Zerbst relation: response of the deep-depletion transient to a changed condition

STATEMENT

A gate stack on uniformly doped p-type silicon is stepped from flat band into deep depletion, and the gate voltage then stays fixed. While thermal generation fills the inversion layer, the high-frequency capacitance per area C obeys

−d(y²)/dt = S (y − y_F), with y = C_ox/C, y_F = C_ox/C_F and S = 2n_i/(N_A τ_g).

Here C_ox is the insulator capacitance per area, C_F the final high-frequency capacitance, n_i the intrinsic density, N_A the net acceptor density and τ_g the generation lifetime. A plot of −d(y²)/dt against y − y_F is a straight line through the origin with slope S.

The time in which the excess depletion width falls to a fraction f of its initial value is

t_f = K [(1 − f)(y₀ − y_F) + y_F L], with K = N_A τ_g/n_i and L = ln(1/f),

where y₀ is the value of y just after the step.

PREMISES AND CONVENTIONS

1. The depletion approximation holds: the space charge density is −qN_A over a width W, with q > 0 the elementary charge. Iron enters the model through τ_g alone.
2. The inversion electrons form a sheet at the interface, with charge of magnitude Q_n per area. They do not follow the small measuring signal; the holes at the depletion edge do.
3. Electrons are generated at the rate n_i/τ_g per volume within the width W − W_F, where W_F is the final width, and all of them reach the sheet. Surface generation, generation in the neutral bulk, impact ionisation and leakage through the insulator are absent.
4. V denotes the gate voltage minus the flat-band voltage. The final band bending is taken as ψ_F = (2kT/q) ln(N_A/n_i), and V is large enough that the initial width W₀ exceeds W_F.

PROOF

Capacitance. At fixed Q_n, a small gate charge dQ adds dQ/C_ox to the insulator voltage and (W/ε_s) dQ to the band bending, where ε_s is the permittivity of silicon. Hence 1/C = 1/C_ox + W/ε_s, or

y = 1 + W/λ, with λ = ε_s/C_ox.

Charge balance. The voltage divides as

V = (Q_n + qN_A W)/C_ox + qN_A W²/(2ε_s).

With V constant, differentiation in time gives

dQ_n/dt = −qN_A (1 + W/λ) dW/dt = −qN_A y dW/dt.

Since dW/dt = λ dy/dt, the right side equals −(qN_A λ/2) d(y²)/dt.

Generation. Premise 3 gives

dQ_n/dt = q n_i (W − W_F)/τ_g = q n_i λ (y − y_F)/τ_g.

Equating the two expressions and dividing by qN_A λ/2 yields the Zerbst relation.

Recovery time. Because d(y²)/dt = 2y dy/dt and S = 2/K, the relation becomes dt = −K y dy/(y − y_F). Writing y/(y − y_F) = 1 + y_F/(y − y_F) and integrating from y₀ gives

t = K [y₀ − y + y_F ln((y₀ − y_F)/(y − y_F))].

Setting y − y_F = f(y₀ − y_F) gives the stated t_f.

End points. Just after the step Q_n = 0, and the positive root of the voltage balance is

W₀ = √(λ² + 2ε_s V/(qN_A)) − λ.

The final width is W_F = √(2ε_s ψ_F/(qN_A)). In terms of these widths,

t_f = K [(1 − f)W₀/λ + (L − 1 + f)W_F/λ + L].

For 0 < f < 1 the inequality ln(1/f) > 1 − f makes all three terms positive. This form settles the signs below.

QUESTION OF RESPONSE

Iron-contaminated p-type silicon has τ_g = 10⁻⁶ s and N_A = 10¹⁵ cm⁻³ at 300 K. The step is V = 5 V. The model insulator is 50 nm thick and has an assumed relative permittivity of 20. The intrinsic density is assumed to be 10¹⁰ cm⁻³ at 300 K. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). Recovery is timed to f = 0.1.

How do the slope S and the time t_f respond when one of the following is changed and the other inputs are held?

A. The density of iron centres doubles, with the generation rate proportional to it, so that τ_g halves.
B. The step V doubles.
C. The acceptor density N_A doubles.
D. The insulator thickness doubles.
E. The temperature rises by 10 K. The quantities τ_g, V and both permittivities stay fixed, while n_i follows T^(3/2) exp(−E_g/(2kT)) with a constant gap E_g = 1.12 eV (compiled value, Wing 2021).

PREDICTION BY REASONING

A. More iron. The lifetime appears in S and K but in neither width. The slope therefore doubles and the time halves. The initial and final capacitances do not move.

B. Larger step. S does not contain V, so the slope is unchanged. W_F is also unchanged, but W₀ grows and there is more excess width to remove: t_f rises. The size is bounded. Squaring y₀ = √(1 + 2ε_s V/(qN_A λ²)) shows that doubling V less than doubles y₀², so y₀ grows by a factor below √2. The rest of t_f, which is K(L − 1 + f)y_F, is positive and fixed. Hence t_f also grows by a factor below √2.

C. Heavier doping. The slope halves. For the time, two tendencies compete: K doubles, but both widths shrink. W₀ shrinks by its formula, and W_F shrinks because ln(N_A/n_i)/N_A decreases once N_A exceeds n_i by more than the factor e. The bracket in t_f therefore falls, and t_f less than doubles.

The time nevertheless rises. Let D = qN_A W₀ be the initial depletion charge, so that V = D/C_ox + D²/(2ε_s qN_A). A larger N_A lowers the last term at fixed D, so D must increase to restore V. Thus N_A W₀ rises. The product N_A W_F is proportional to √(N_A ln(N_A/n_i)) and rises too. Every term of t_f grows, and the factor lies between 1 and 2.

D. Thicker insulator. The slope is unchanged, since C_ox has cancelled from S. Doubling the thickness doubles λ. The term in W_F/λ halves, the term in W₀/λ falls by more than half because W₀ itself decreases, and the term L stays. The time falls. The charge balance shows the cause: a given number of new electrons changes the insulator voltage more, so the depletion width must shrink further to keep V fixed.

E. Higher temperature. The slope rises in the ratio of the intrinsic densities. K falls by the same ratio. In addition, with P = n_i exp(E_g/(2kT)), which is proportional to T^(3/2),

dψ_F/dT = (2k/q)[ln(N_A/P) − 3/2].

This is negative here because N_A < P, so W_F decreases. W₀ does not depend on n_i or T at fixed V. The time therefore falls by a larger factor than the slope rises.

CALCULATION

Reference state. The insulator capacitance gives λ = 29.2 nm. The final band bending is 0.595 V, and the widths are W₀ = 2510 nm and W_F = 877 nm. Hence y₀ = 86.9 and y_F = 31.0. With K = 0.100 s, the relation gives

S = 20 s⁻¹ and t_f = 12.2 s.

The changed states follow from the same formulas. The last entry of each line is t_f divided by its reference value.

A. τ_g halved: S = 40 s⁻¹; y₀ = 86.9; y_F = 31.0; t_f = 6.09 s; ratio 0.500.

B. V doubled: S = 20 s⁻¹; y₀ = 123; y_F = 31.0; t_f = 15.4 s; ratio 1.27.

C. N_A doubled: S = 10 s⁻¹; y₀ = 61.5; y_F = 22.8; t_f = 17.5 s; ratio 1.44.

D. Thickness doubled: S = 20 s⁻¹; y₀ = 43.5; y_F = 16.0; t_f = 6.16 s; ratio 0.506.

E. Temperature raised to 310 K: S = 42.3 s⁻¹; y₀ = 86.9; y_F = 30.5; t_f = 5.73 s; ratio 0.471.

In case E the intrinsic density grows by the factor 2.11, while ψ_F falls to 0.575 V. All five signs and all stated bounds agree with the reasoning. Because n_i is assumed, these times and slopes belong to the model.

CONSEQUENCE FOR READING A LIFETIME

The slope and the recovery time carry different information. Cases A and D both shorten the transient, but A doubles the slope and D leaves it unchanged. A shorter recovery therefore does not by itself establish a shorter lifetime.

In cases A and D the capacitance levels off in about half the reference time, but only the thicker insulator shifts the initial and final values of C/C_ox. The curves give C/C_ox against the time after the step, with V = 5 V, N_A = 10¹⁵ cm⁻³ and T = 300 K held fixed. The reference has τ_g = 10⁻⁶ s and an insulator 50 nm thick; A halves the first and D doubles the second.

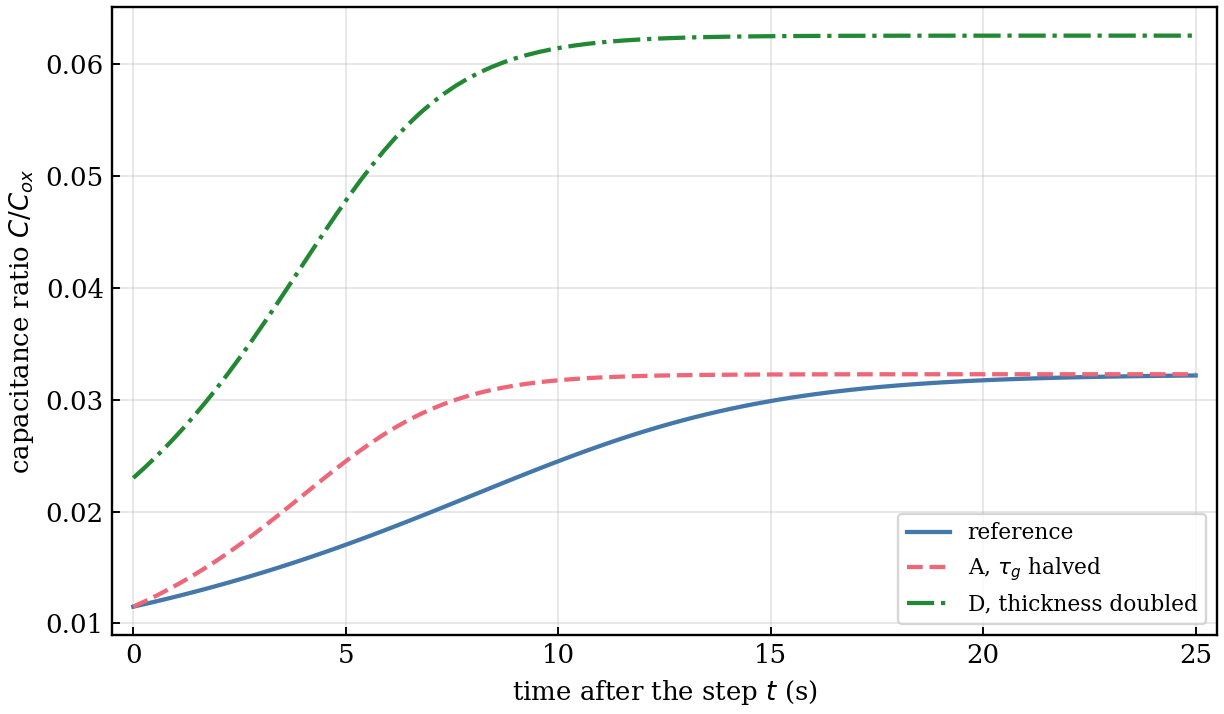

The lifetime follows from the slope as τ_g = 2n_i/(N_A S), which requires the values of n_i and N_A that apply during the transient. If the slope of case C is evaluated with the old N_A, the inferred lifetime is 2.00 × 10⁻⁶ s, twice the true value. If the slope of case E is evaluated with the old n_i, the inferred lifetime is 4.73 × 10⁻⁷ s, although τ_g has not changed.